\section*{Binary diffusivity of SiH$_4$ in H$_2$: limits and scaling}

\subsection*{Premises}

Species 1 is SiH$_4$ ($m_1=32.12$~amu) and species 2 is H$_2$ ($m_2=2.016$~amu), at $T=1200$~K and $p=1$~atm. The gas is taken as ideal, classical and non-reacting, with elastic binary collisions and number density $n=n_1+n_2=p/k_BT$. Unlike molecules interact through the Sutherland potential
\begin{equation}
V(r)=\begin{cases}\infty, & r<\sigma,\\ -\varepsilon(\sigma/r)^6, & r>\sigma,\end{cases}
\end{equation}
with the assumed values $\sigma\equiv\sigma_{12}=0.35$~nm and $\varepsilon/k_B=100$~K. The numerical results are those of this model. Write $\mu=m_1m_2/(m_1+m_2)$, $\rho=m_2/m_1$ and $T^*=k_BT/\varepsilon$.

A collision has relative speed $g$, energy $E=\mu g^2/2$ and impact parameter $b$. If $\theta$ is the angle swept from infinity to closest approach, the deflection is $\chi=\pi-2\theta$, so $1-\cos\chi=2\cos^2\theta$. The reduced cross section and collision integral, both equal to 1 for hard spheres, are
\begin{equation}\label{eq:omega}
Q^*(E)=\frac{4}{\sigma^2}\int_0^\infty b\cos^2\theta\,db,\qquad
\Omega^*=\frac12\int_0^\infty \xi^2e^{-\xi}\,Q^*(\xi k_BT)\,d\xi .
\end{equation}

\subsection*{(a) Find the dimensionless groups}

The seven quantities $D_{12}$, $n$, $k_BT$, $\sigma$, $\varepsilon$, $m_1$, $m_2$ involve three dimensions. They form four groups: $D_{12}/(\sigma\sqrt{k_BT/\mu})$, $n\sigma^3$, $T^*$ and $\rho$. The mole fraction $x_1=n_1/n$ is a fifth. The remaining groups, denoted together by $\Lambda$, are the parameters of the 1--1 and 2--2 potentials in units of $\sigma$ and $\varepsilon$. Binary collisions relax a molecule's velocity at a rate proportional to $n$, so $D_{12}\propto1/n$ and
\begin{equation}
D_{12}=\frac{\sqrt{k_BT/\mu}}{n\sigma^2}\,\Phi(T^*,\rho,x_1,\Lambda).
\end{equation}

\subsection*{(b) Obtain the first Chapman--Enskog approximation}

This approximation gives each species a Maxwellian drifting at $\mathbf U_i$ and keeps terms linear in $\Delta\mathbf U=\mathbf U_1-\mathbf U_2$. The distribution of relative velocity is then the resting one times $1+\mu\,\mathbf g\cdot\Delta\mathbf U/k_BT$. Averaged over azimuth, a collision removes momentum $\mu\mathbf g(1-\cos\chi)$ from molecule 1. The force density on species 1 is therefore $-n_1n_2K\Delta\mathbf U$, with
\begin{equation}
K=\frac{\pi\sigma^2\mu^2}{3k_BT}\langle g^3Q^*\rangle=\frac43\pi\sigma^2\mu\,\bar g\,\Omega^*,\qquad
\bar g=\sqrt{\frac{8k_BT}{\pi\mu}},
\end{equation}
where brackets denote the resting Maxwellian average. At uniform $p$ and $T$ this force density equals $k_BT\nabla n_1$. The flux relative to the number-averaged velocity is $n_1n_2\Delta\mathbf U/n=-D_{12}\nabla n_1$, whence
\begin{equation}\label{eq:D}
D_{12}=\frac{k_BT}{nK}=\frac{3}{8n\sigma^2\Omega^*}\sqrt{\frac{k_BT}{2\pi\mu}} .
\end{equation}
Thus $\Phi=3/(8\sqrt{2\pi}\,\Omega^*)$. The product $n_1n_2$ has cancelled, and collisions between like molecules, which conserve the momentum of their species, do not enter $K$. At this order $D_{12}$ is therefore independent of composition and of $\Lambda$, and varies as $1/p$. Let $D_{\rm hs}\propto T^{3/2}/p$ denote its value for $\Omega^*=1$.

\subsection*{(c) Examine mass ratio and composition}

An orbit at given $E$ and $b$ does not depend on the masses, so neither does $\Omega^*$. Let $D^{(i)}$ be \eqref{eq:D} with $m_i$ in place of $\mu$. Then
\begin{equation}
D_{12}=D^{(2)}\sqrt{1+\rho}=
\begin{cases}D^{(2)}\,[1+\rho/2+O(\rho^2)], & \rho\ll1,\\
D^{(1)}\,[1+1/(2\rho)+O(\rho^{-2})], & \rho\gg1.\end{cases}
\end{equation}
The lighter partner sets the scale. The asymptotes cross at $\rho=1$, where $D_{12}$ is $\sqrt2$ times either.

The limit $\rho\to0$, $x_1\to1$ can be solved for hard spheres without the first approximation. The light molecules then move among fixed scatterers, and the anisotropic part of their distribution relaxes at the rate $n\pi\sigma^2g$. Hence
\begin{equation}
D=\left\langle\frac{g^2}{3n\pi\sigma^2g}\right\rangle=\frac{\bar g}{3n\pi\sigma^2}=\frac{32}{9\pi}D_{\rm hs},
\end{equation}
which is 1.13 times the first approximation at this end of the composition range.

\subsection*{(d) Expand at high temperature}

Put $w=\varepsilon/E$ and $u=\sigma/r$. For $w<1/2$ an orbit reaches the core when $s=b/(\sigma\sqrt{1+w})<1$. Conservation of energy and angular momentum gives
\begin{equation}
\begin{aligned}
\theta&=\int_0^1\frac{s\,du}{\sqrt{1-s^2u^2-\frac{w}{1+w}(1-u^6)}}\\
&=\arcsin s+\frac{ws}{2}\int_0^1\frac{(1-u^6)\,du}{(1-s^2u^2)^{3/2}}+O(w^2).
\end{aligned}
\end{equation}
Orbits that miss the core have $\chi=O(w)$ and add $O(w^2)$ to $Q^*$. The others contribute $4(1+w)\int_0^1s\cos^2\theta\,ds$. Since $\int_0^1(1-s^2u^2)^{-3/2}du=(1-s^2)^{-1/2}$, the part of the correction without $u^6$ cancels the $w$ of the prefactor. To first order,
\begin{equation}
Q^*-1=4w\int_0^1\!\!\int_0^1\frac{s^3\sqrt{1-s^2}\,u^6}{(1-s^2u^2)^{3/2}}\,du\,ds
=\frac{4w}{3}\int_0^{\pi/2}\sin^3\psi\cos\psi\,d\psi=\frac w3 .
\end{equation}
Here $s=\sin\varphi$, $su=\sin\psi$, and $\varphi$ is integrated first, from $\psi$ to $\pi/2$.

Insert $w=1/(\xi T^*)$ in \eqref{eq:omega}; energies with $w>1/2$ carry a weight $O(T^{*-3})$. With the exponent $\alpha=(\partial\ln D_{12}/\partial\ln T)_p$,
\begin{equation}\label{eq:high}
\Omega^*=1+\frac{1}{6T^*}+O(T^{*-2}),\qquad
\alpha=\frac32+\frac{1}{6T^*}+O(T^{*-2}).
\end{equation}
In this regime attraction lowers $D_{12}$ and steepens its temperature dependence.

\subsection*{(e) Expand at low temperature and locate the crossover}

For $w\gg1$ the natural length is $\ell=\sigma w^{1/6}$, where $|V|=E$. With $B=b/\ell$ and $v=\ell/r$, a vanishing core gives
\begin{equation}
\theta_0(B)=\int_0^{v_m}\frac{B\,dv}{\sqrt{1-B^2v^2+v^6}} .
\end{equation}
The minimum of $(1+v^6)/v^2$ is $B_c^2=3/2^{2/3}$. For $B>B_c$ the orbit turns at the first zero $v_m$ of the radicand. For $B<B_c$ it falls inward and $v_m=\infty$. The finite core cuts the latter integral at $v=w^{1/6}$, which subtracts $Bw^{-1/3}/2+O(w^{-1})$ from $\theta_0$. Therefore
\begin{equation}
Q^*=4w^{1/3}\int_0^\infty B\cos^2\theta\,dB=q_0w^{1/3}+q_1+O(w^{-1/3}),
\end{equation}
and quadrature gives
\begin{equation}
q_0=4\int_0^\infty B\cos^2\theta_0\,dB=1.58,\qquad
q_1=2\int_0^{B_c}B^2\sin2\theta_0\,dB=-0.18.
\end{equation}
Averaging with \eqref{eq:omega} and writing $c_0=\tfrac12\Gamma(8/3)\,q_0=1.19$,
\begin{equation}
\Omega^*=c_0T^{*-1/3}+q_1+O(T^{*1/3}),\qquad
\alpha=\frac{11}{6}-\frac{q_1}{3c_0}T^{*1/3}+O(T^{*2/3}).
\end{equation}
The leading asymptotes, $\Omega^*=1$ and $\Omega^*=c_0T^{*-1/3}$, meet at $T^*=c_0^3=1.67$. The crossover from $D_{12}\propto T^{11/6}$ to $D_{12}\propto T^{3/2}$ thus lies at $T_\times=c_0^3\varepsilon/k_B$.

\subsection*{(f) Bound the $1/p$ law on both sides}

\emph{Low pressure.} Consider a trace of species 1 in resting carrier, inside a long tube of diameter $d$ with diffusely reflecting, inert walls. Knudsen's free-molecular diffusivity is $D_K=d\,\bar v_1/3$, with $\bar v_1=\sqrt{8k_BT/\pi m_1}$. Take as a premise that wall friction and gas friction add, so that $1/D_{\rm eff}=1/D_{12}+1/D_K$. The pressure $p_K=pD_{12}/D_K$ is independent of $p$, and
\begin{equation}
D_{\rm eff}=\frac{D_{12}}{1+p_K/p}=
\begin{cases}D_{12}\,(1-p_K/p+\dots), & p\gg p_K,\\
D_K\,(1-p/p_K+\dots), & p\ll p_K.\end{cases}
\end{equation}
At fixed pressure the same crossover occurs at the diameter $d_\times=3D_{12}/\bar v_1$.

\emph{High pressure.} Relax ideality to first order in density for a trace of species 1 among hard spheres, with an assumed carrier diameter $\sigma_2=0.30$~nm. In Enskog's theory the collision rate is multiplied by the pair distribution at contact, $1+nV_L$. Here $V_L$ is the overlap of the two regions that the colliding pair excludes to a third, carrier molecule. These are spheres of radii $\sigma$ and $\sigma_2\le2\sigma$, with centres $\sigma$ apart. Summing shells about the colliding carrier molecule,
\begin{equation}
V_L=\int_0^{\sigma_2}2\pi r^2\Bigl(1-\frac{r}{2\sigma}\Bigr)dr=V_2-\frac{\pi\sigma_2^4}{4\sigma},\qquad V_2=\frac{2\pi}{3}\sigma_2^3 .
\end{equation}
The virial equation is $p=nk_BT(1+nV_2)$. For $nV_2\ll1$, comparison with the ideal gas at the same pressure gives
\begin{equation}
\frac{D}{D_{\rm hs}}=\frac{1+nV_2}{1+nV_L}=1+\frac{p}{p_d}+\dots,\qquad
p_d=\frac{4\sigma k_BT}{\pi\sigma_2^4}.
\end{equation}
Crowding lowers $D$ at fixed density but raises it at fixed pressure. The $1/p$ law requires $p_K\ll p\ll k_BT/V_2$.

\subsection*{(g) Evaluate for the setting}

The reduced mass is $\mu=1.897$~amu, and $\rho=0.0628$, so $D_{12}$ exceeds $D^{(2)}$ by 3.1\%. With $T^*=12$, the terms kept in \eqref{eq:high} give $\Omega^*=1.014$ and $\alpha=1.51$. Equation \eqref{eq:D} then yields
\begin{equation}
D_{\rm hs}=4.58\ \mathrm{cm^2/s},\qquad D_{12}=4.52\ \mathrm{cm^2/s}.
\end{equation}

\begin{center}
\begin{tabular}{lll}
\hline
Scale & Value & Regime of the setting\\
\hline
$T_\times$ & 167~K & core scattering\\
$p_K$, tube with $d=1$~cm & 15.4~Pa & gas friction dominates\\
$p_K$, hole with $d=100$~nm & 1.54~MPa & wall friction dominates\\
$k_BT/V_2$ & 293~MPa & dilute gas\\
\hline
\end{tabular}
\end{center}

The density correction, with $p_d=912$~MPa, is 0.011\%. The crossover diameter is $d_\times=1.52~\mu$m. The tube therefore lies within the $1/p$ regime, whereas in the hole $D_{\rm eff}=0.278$~cm$^2$/s, which is 94\% of the pressure-independent Knudsen value.

The effective diffusivity $D_{\rm eff}$ of the tube and of the hole is plotted against pressure at $T=1200$~K, together with the ideal-gas $D_{12}\propto1/p$. Each curve is flat at its Knudsen value for $p\ll p_K$ and joins the common $1/p$ line for $p\gg p_K$. The bend lies at 15.4~Pa for the tube and at 1.54~MPa for the hole, so the pressure of the setting, 0.101~MPa, falls between the two.

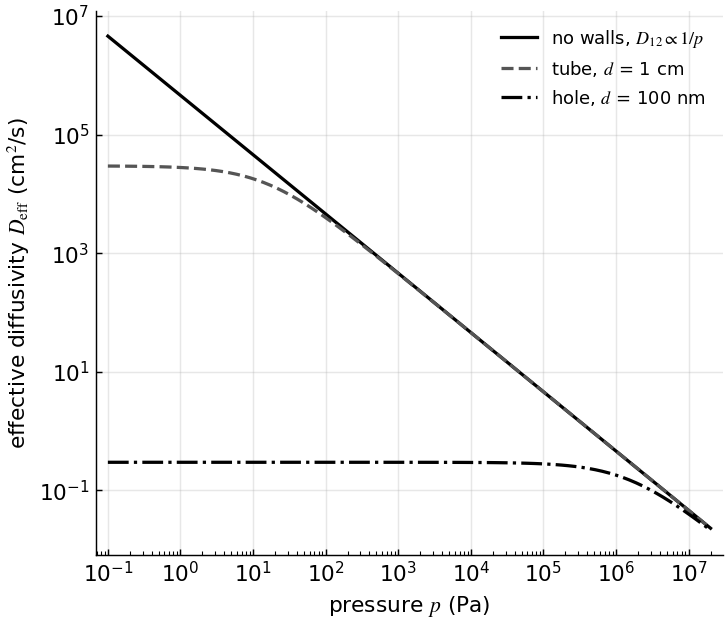

